# Linewidth variance with dose–focus interaction

## Problem

An isolated line is printed twice: once from an uncorrected mask pattern and once with assist features beside it. Near the nominal exposure each linewidth follows

$$
\mathrm{CD}=\mathrm{CD}_0+a\,e+(b+c\,e)\,f^2 .
$$

Here $e$ is the fractional dose error, positive for overdose, and $f$ is the focus error measured from best focus. The errors $e$ and $f$ are independent, normal and of zero mean, with standard deviations $\sigma_e$ and $\sigma_f$. The coefficients $a$, $b$ and $c$ are constants of each line. The isofocal condition at nominal dose is $b=0$: the linewidth then has no curvature through focus at $e=0$.

1. Derive the variance of the linewidth by two different methods.
2. State what each method assumes.
3. Compare the two lines for the model parameters in the table below.

**Result to be shown**

$$
\operatorname{Var}(\mathrm{CD})=\sigma_e^2\left(a^2+2ac\,\sigma_f^2+3c^2\sigma_f^4\right)+2b^2\sigma_f^4 .
$$

## Derivation 1: conditioning on focus

Hold $f$ fixed. The linewidth is then linear in $e$:

$$
\mathrm{CD}=\mathrm{CD}_0+b f^2+(a+c f^2)\,e .
$$

Since $e$ has zero mean and variance $\sigma_e^2$ at every $f$,

$$
E[\mathrm{CD}\mid f]=\mathrm{CD}_0+b f^2,\qquad
\operatorname{Var}(\mathrm{CD}\mid f)=\sigma_e^2\,(a+c f^2)^2 .
$$

The law of total variance, which holds for a finite variance, gives

$$
\operatorname{Var}(\mathrm{CD})
=E\big[\operatorname{Var}(\mathrm{CD}\mid f)\big]+\operatorname{Var}\big(E[\mathrm{CD}\mid f]\big)
=\sigma_e^2\,E\big[(a+c f^2)^2\big]+b^2\operatorname{Var}(f^2).
$$

Two moments of $f$ are needed. The second is $E[f^2]=\sigma_f^2$. For the fourth, the normal density $\rho(f)$ satisfies $f\rho=-\sigma_f^2\,\rho'$. Integration by parts, with vanishing boundary terms, gives

$$
E[f^4]=-\sigma_f^2\int_{-\infty}^{\infty} f^3\rho'\,df
=3\sigma_f^2\int_{-\infty}^{\infty} f^2\rho\,df=3\sigma_f^4 .
$$

Therefore

$$
E\big[(a+c f^2)^2\big]=a^2+2ac\,\sigma_f^2+3c^2\sigma_f^4,
\qquad
\operatorname{Var}(f^2)=3\sigma_f^4-\sigma_f^4=2\sigma_f^4 .
$$

Substitution gives the stated result. $\blacksquare$

## Derivation 2: orthogonal expansion

Introduce the standard normal variables $x=e/\sigma_e$ and $y=f/\sigma_f$. Define the Hermite polynomials $\mathrm{He}_n$ by

$$
\exp\!\left(ty-\tfrac12t^2\right)=\sum_{n=0}^{\infty}\frac{t^n}{n!}\,\mathrm{He}_n(y),
$$

so that $\mathrm{He}_0=1$, $\mathrm{He}_1(y)=y$ and $\mathrm{He}_2(y)=y^2-1$.

**Orthogonality.** For a standard normal $y$, $E[e^{ky}]=e^{k^2/2}$, where the $e$ in these exponentials is the base of natural logarithms. With $k=t+u$,

$$
E\!\left[\exp\!\left(ty-\tfrac12t^2\right)\exp\!\left(uy-\tfrac12u^2\right)\right]
=\exp\!\left(\tfrac12(t+u)^2-\tfrac12t^2-\tfrac12u^2\right)=\exp(tu).
$$

Comparing the coefficients of $t^m u^n$ on both sides gives

$$
E[\mathrm{He}_m(y)\,\mathrm{He}_n(y)]=n!\,\delta_{mn}.
$$

The same relation holds for $x$. Because $x$ and $y$ are independent, averages of products factor. The functions $\mathrm{He}_m(x)\mathrm{He}_n(y)$ are therefore mutually orthogonal, with mean square $m!\,n!$.

**Expansion.** Insert $e=\sigma_e x$ and $f^2=\sigma_f^2\,[1+\mathrm{He}_2(y)]$:

$$
\begin{aligned}
\mathrm{CD}={}&\mathrm{CD}_0+b\sigma_f^2
+\sigma_e(a+c\sigma_f^2)\,\mathrm{He}_1(x)\\
&+b\sigma_f^2\,\mathrm{He}_2(y)
+c\,\sigma_e\sigma_f^2\,\mathrm{He}_1(x)\mathrm{He}_2(y).
\end{aligned}
$$

The constant part is the mean, $E[\mathrm{CD}]=\mathrm{CD}_0+b\sigma_f^2$. The other three terms are orthogonal to the constant and to each other, and their basis functions have mean squares 1, 2 and 2. Hence

$$
\operatorname{Var}(\mathrm{CD})=
\underbrace{\sigma_e^2(a+c\sigma_f^2)^2}_{V_{\text{dose}}}
+\underbrace{2b^2\sigma_f^4}_{V_{\text{focus}}}
+\underbrace{2c^2\sigma_e^2\sigma_f^4}_{V_{\text{int}}} .
$$

Expanding the square, the terms in $c^2\sigma_e^2\sigma_f^4$ add to $1+2=3$, and the stated result follows. $\blacksquare$

## What each route assumes

Both routes take the response law as given, with constant coefficients.

**Derivation 1** uses $E[e\mid f]=0$ and $\operatorname{Var}(e\mid f)=\sigma_e^2$ for every $f$, together with $E[f^2]=\sigma_f^2$ and $E[f^4]=3\sigma_f^4$. Independence and zero mean of $e$ supply the first two conditions. The normal shape of the dose distribution is not used. If the focus distribution instead has zero mean and $E[f^4]=\kappa\sigma_f^4$, the same steps give

$$
\operatorname{Var}(\mathrm{CD})=\sigma_e^2\left(a^2+2ac\,\sigma_f^2+\kappa c^2\sigma_f^4\right)+(\kappa-1)\,b^2\sigma_f^4 .
$$

A uniform focus distribution has $\kappa=9/5$; the normal one has $\kappa=3$.

**Derivation 2** uses the normal density of both errors, through the generating function, and their independence, through the factored averages. In return it splits the variance into a dose part, a focus part and an interaction part that add without cross terms.

## Comparison of the two lines

All parameters here are assumed values of a model. Both lines see the same errors, $\sigma_e=$ 1.5 % and $\sigma_f=$ 30 nm. The assist features are represented by the changed coefficients in the last column.

| Quantity | Uncorrected | Corrected |
|---|---|---|
| $a$ (nm), assumed | −60 | −50 |
| $b$ (nm⁻¹), assumed | −0.001 | −0.0002 |
| $c$ (nm⁻¹), assumed | −0.008 | −0.005 |
| Mean shift $b\sigma_f^2$ (nm) | −0.900 | −0.180 |
| $V_{\text{dose}}$ (nm²) | 1.02 | 0.668 |
| $V_{\text{focus}}$ (nm²) | 1.62 | 0.0648 |
| $V_{\text{int}}$ (nm²) | 0.0233 | 0.00911 |
| Total variance (nm²) | 2.66 | 0.742 |
| Standard deviation (nm) | 1.63 | 0.862 |

Focus is the largest part for the uncorrected line, and dose is the largest part for the corrected one. The drop in $V_{\text{focus}}$ supplies 81.1 % of the drop in total variance.

**The isofocal limit.** At $b=0$ the pure focus term vanishes, but focus still enters through $c$:

$$
\operatorname{Var}(\mathrm{CD})\big|_{b=0}=\sigma_e^2\left(a^2+2ac\,\sigma_f^2+3c^2\sigma_f^4\right).
$$

In both model lines $ac>0$, so this remainder grows with $\sigma_f$.

**Reaching it by dose.** Move the mean dose by a fraction $e_0$, keeping $\sigma_e$ referred to the original nominal dose, and let the response law hold over this offset. Replacing $e$ by $e_0+e$ leaves $a$ and $c$ unchanged and turns $b$ into $b+c\,e_0$. The focus term vanishes for

$$
e_0=-\frac{b}{c},
$$

and the linewidth at best focus and zero remaining dose error shifts by $a e_0=-ab/c$.

- Uncorrected line: $e_0=$ −12.5 %, a shift of 7.50 nm, and a standard deviation of 1.02 nm.
- Corrected line: $e_0=$ −4 %, a shift of 2 nm, and a standard deviation of 0.823 nm.

In this model the uncorrected line at its isofocal dose still varies more than the corrected line at its nominal dose, because its remaining dose and interaction parts are larger than the corrected line's total variance.

The minimum of the uncorrected curve stays above the horizontal line, which marks the corrected line's standard deviation at nominal dose. The curves show the standard deviation of the linewidth against the mean dose offset $e_0$, with $\sigma_e=$ 1.5 % and $\sigma_f=$ 30 nm held fixed. Each has its minimum at its own isofocal dose, $e_0=-b/c$.

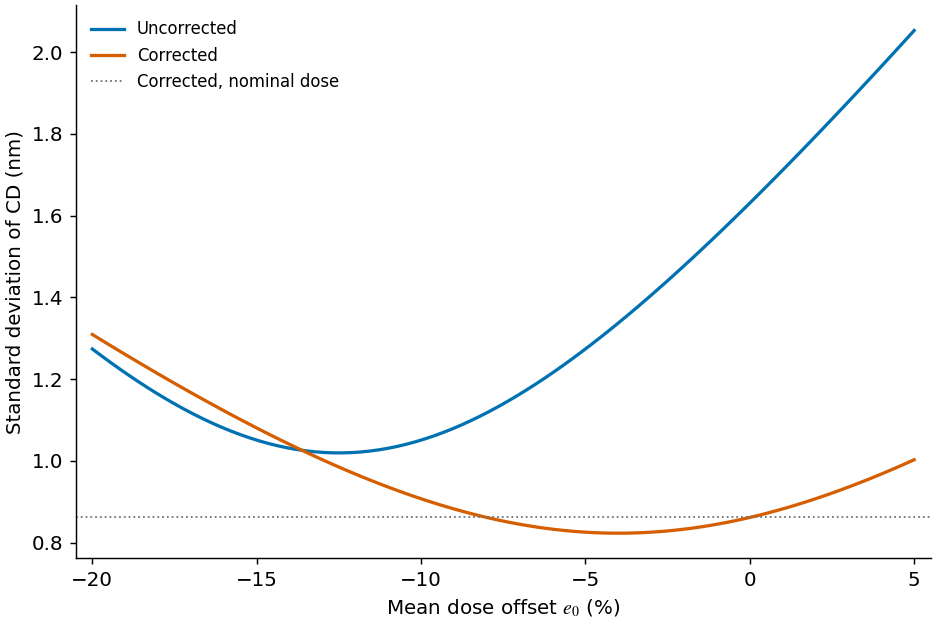

